# Releasing a structure by vapour etching: how long does the undercut take?

## The problem

**Lecturer:** A model molybdenum layer of thickness $h$ lies between two plates that do not react. At $t=0$ one straight edge of the layer is opened to XeF₂ vapour. The front moves sideways from that edge and leaves a cavity of height $h$ and length $L(t)$, with $L(0)=0$. The assumed reaction is

$$\mathrm{Mo}+3\,\mathrm{XeF_2}\rightarrow\mathrm{MoF_6}+3\,\mathrm{Xe},$$

and with it the number of XeF₂ molecules consumed per molybdenum atom, $b$ = 3, is an assumed parameter of the model.

| Quantity | Value | Status |
|---|---|---|
| Layer thickness $h$ | 200 nm | given |
| XeF₂ pressure at the cavity mouth $p$ | 250 Pa | given |
| Temperature $T$ | 300 K | given |
| Required undercut $L_1$ | 50 µm | given |
| Length of edge $w$ | 1 mm | given |
| Atomic density of the layer $N$ | 6 × 10²² cm⁻³ | assumed |
| Diffusivity of XeF₂ in the cavity $D$ | 0.4 cm²/s | assumed |
| Surface rate constant $k$ | 2 m/s | assumed |
| XeF₂ molecules consumed per Mo atom $b$ | 3 | assumed |

The premises are these:

- The vapour at the mouth is an ideal gas at constant pressure and temperature.
- The receding front is the sole reacting surface. It stays flat, and its reaction is irreversible and first order.
- Molecules in the cavity collide with the walls and not with each other. Their transport is described by Fick's law with a constant $D$.
- The products leave without reacting or sticking.
- The concentration profile is quasi-steady: it takes its steady form for the current value of $L$.

Find:

1. the relation between $L$ and $t$;
2. the time to reach $L_1$, and the etch rate at that moment;
3. the length at which control passes from the surface reaction to diffusion;
4. the length reached after twice the time found in part 2;
5. the number of XeF₂ molecules consumed along the edge $w$ by the time the front reaches $L_1$.

## Part 1: the law

**Student:** Before we start: a thicker layer holds more metal. Shouldn't it take longer?

**Lecturer:** Write the balance and see. Let $J$ be the number of XeF₂ molecules reaching the front per unit area and time, positive towards the front. While the front advances by $dL$, it removes $N h w\,dL$ atoms and consumes $b$ molecules for each:

$$bN\,h w\,dL = J\,h w\,dt \quad\Rightarrow\quad \frac{dL}{dt}=\frac{J}{bN}.$$

The thicker layer has more metal, but its front also has more area to receive gas. The height cancels at fixed $D$. The value of $D$ in the table is assumed for this particular cavity, so the cancellation makes no claim about how $D$ changes with height.

**Student:** Fine. Then I need $J$.

**Lecturer:** Let $x$ run from the mouth, $x=0$, to the front, $x=L$. The plates consume nothing, so in the quasi-steady state the same flux crosses every section. Fick's law then gives a straight concentration profile. With $c_0$ at the mouth and $c_L$ at the front,

$$J=\frac{D\,(c_0-c_L)}{L},\qquad J=k\,c_L.$$

The second equation defines $k$: it counts gas molecules consumed, not metal atoms removed. From the two equations, $c_0-c_L=JL/D$ and $c_L=J/k$. Adding them removes $c_L$:

$$c_0=J\left(\frac{L}{D}+\frac1k\right)\quad\Rightarrow\quad J=\frac{c_0}{L/D+1/k}.$$

**Student:** Three molecules go in, but four come out. Don't the products push the XeF₂ back?

**Lecturer:** Which premise would let them?

**Student:** Collisions between molecules. And we have excluded those.

**Lecturer:** So the flux of XeF₂ depends on its own concentration gradient, and the outgoing products add no term. Now put $J$ into the front's equation of motion and separate the variables:

$$\left(\frac{L}{D}+\frac1k\right)dL=\frac{c_0}{bN}\,dt.$$

Integrating from $L=0$ at $t=0$ gives

$$\boxed{\frac{L^2}{2D}+\frac{L}{k}=\frac{c_0\,t}{bN}}$$

Each term on the left is a time: m² divided by m²/s, and m divided by m/s. On the right, the two number densities cancel and leave seconds.

**Student:** You used a steady profile behind a moving front. The cavity grows, so some gas must stay behind to fill it.

**Lecturer:** Let's count that gas. The straight profile stores, per unit area of the cross-section,

$$S=\frac{L\,(c_0+c_L)}{2},\qquad c_L=\frac{c_0}{1+kL/D}.$$

Differentiation with respect to $L$ gives

$$\frac{dS}{dL}=\frac{c_0}{2}\left[1+\frac{1}{(1+kL/D)^2}\right]\le c_0.$$

Per unit advance, the reaction consumes $bN$ molecules per unit area, while storage takes at most $c_0$. We need $c_0$ for the timing anyway. The ideal gas law gives

$c_0=p/(k_\mathrm{B}T)$ = 250 Pa / ($k_\mathrm{B}$ × 300 K) = 6.04 × 10²² m⁻³.

Hence $c_0/(bN)$ = 3.35 × 10⁻⁷. On this profile, the storage that we left out is at most that fraction of the consumption.

## Part 2: time and rate

**Student:** Diffusion is slow over a long cavity. Can I keep the quadratic term and forget the surface?

**Lecturer:** Evaluate both terms first. At $L_1$:

- $L_1^2/(2D)$ = (50 µm)² / (2 × 0.4 cm²/s) = 3.13 × 10⁻⁵ s
- $L_1/k$ = 50 µm / (2 m/s) = 2.50 × 10⁻⁵ s

To turn these into etching times, multiply them by $bN/c_0$, which is 2.98 × 10⁶ and has no unit:

- diffusion contribution: $t_D$ = 93.2 s
- surface contribution: $t_k$ = 74.6 s

The required time is their sum:

$t_1=t_D+t_k$ = **168 s**.

**Student:** So choosing the larger contribution would leave out 74.6 s. Why do they add? I expected the slower step to set the pace.

**Lecturer:** Each molecule must first cross the cavity and then react. The same flux passes through both steps, so the concentration drops add. That is the sum $L/D+1/k$ in the formula for $J$, and integration carries the sum into the time.

For the etch rate, divide $J$ by $bN$:

$$\frac{dL}{dt}=\frac{v_0}{1+kL/D},\qquad v_0=\frac{k c_0}{bN}.$$

The initial rate is

$v_0$ = 2 m/s × 6.04 × 10²² m⁻³ / (3 × 6 × 10²⁸ m⁻³) = 0.671 µm/s.

At $L_1$, the ratio $kL_1/D$ is 2.50, so the rate has fallen to **0.192 µm/s**.

## Part 3: where control changes

**Student:** That part is easy. I set the two terms in the time law equal, $L^2/(2D)=L/k$, and get $L=2D/k$.

**Lecturer:** What have you made equal?

**Student:** The two contributions to the time.

**Lecturer:** The total contributions since the start, yes. The question asks what controls the front now. For that, compare the two resistances in $J$:

$$\frac{L}{D}=\frac1k\quad\Rightarrow\quad L_*=\frac{D}{k}.$$

Numerically,

$L_*$ = (0.4 cm²/s) / (2 m/s) = **20 µm**.

At this length the rate is $v_0/2$. For $L<L_*$ the surface has the larger resistance; for $L>L_*$ the cavity has it.

**Student:** And my length?

**Lecturer:** It is $2L_*$ = 40 µm. There the accumulated contributions are equal, but the current rate is already $v_0/3$. The factor of two comes from integration: the cavity's resistance grew from zero, so its average over the path is half its final value. Both lengths are of order $D/k$, but they answer different questions.

The limits follow from the same law. When $L\ll L_*$, the linear term dominates and $L\approx v_0t$. When $L\gg L_*$, the quadratic term dominates and

$$L\approx\sqrt{\frac{2Dc_0t}{bN}}.$$

## Part 4: twice the time

**Student:** Our undercut is longer than $L_*$. Then doubling the time should multiply the length by $\sqrt2$, which gives 70.7 µm.

**Lecturer:** That uses the quadratic term alone, and you have just seen the other contribution. Solve the full equation. Multiplying the law by $2D$ gives

$$L^2+2L_*L-\frac{2Dc_0t}{bN}=0.$$

The root that starts from zero is

$$L(t)=-L_*+\sqrt{L_*^2+\frac{2Dc_0t}{bN}}.$$

For $t_2=2t_1$ = 335 s, the last term under the root is 9000 µm², and $L_*^2$ is 400 µm². Therefore

$L(t_2)$ = −20 µm + √(400 µm² + 9000 µm²) = **77.0 µm**.

**Student:** More than my estimate, but less than twice 50 µm.

**Lecturer:** As it should be. A purely linear law would double the length, and a purely parabolic law would multiply it by $\sqrt2$. With both terms present, the result lies between the two.

Doubling the time from $t_1$ to $t_2$ is drawn here on the full law $L(t)$, with $p$ = 250 Pa, $T$ = 300 K, $D$ = 0.4 cm²/s, $k$ = 2 m/s and the tabulated $N$ and $b$ held fixed. A purely linear and a purely parabolic law are drawn through the same point, $L_1$ at $t_1$. Beyond that point the full law runs between them, and at $t_2$ it is closer to the parabolic one.

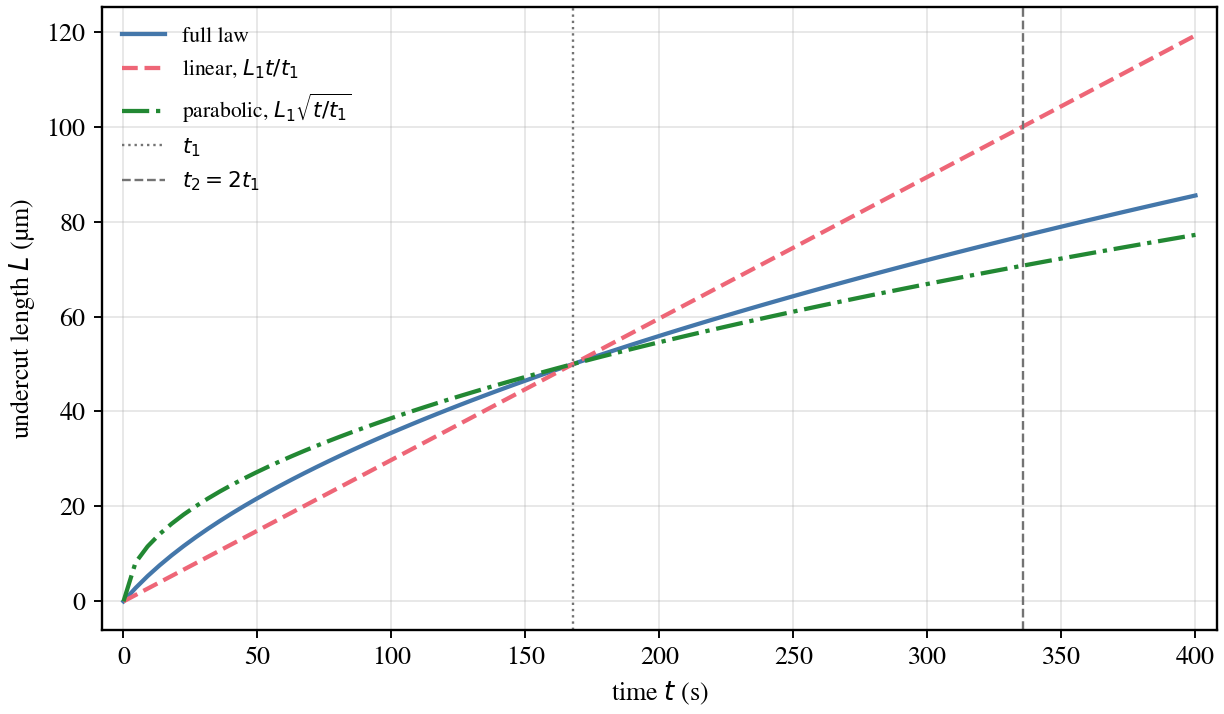

## Part 5: gas consumption

**Student:** Does the thickness ever matter, then?

**Lecturer:** It matters here. The removed volume is $h w L_1$, so the number of XeF₂ molecules consumed is

$$n=bN\,h\,w\,L_1.$$

With the data,

$n$ = 3 × 6 × 10²⁸ m⁻³ × 200 nm × 1 mm × 50 µm = **1.80 × 10¹⁵** molecules.

A layer of twice the thickness would consume twice as many molecules in the same time, provided $D$ and $k$ stayed the same.

**Student:** One last objection. If I could double either $k$ or $D$, I'd still choose $k$. The reaction is what removes the metal.

**Lecturer:** Use the two contributions. Doubling $k$ halves $t_k$ and brings the total to 130 s. Doubling $D$ halves $t_D$ and brings it to 121 s.

**Student:** So $D$ wins, because 50 µm is beyond $2L_*$.

**Lecturer:** Yes, and now your length has found its question. Below $2D/k$, doubling $k$ saves more of the total time; above it, doubling $D$ does.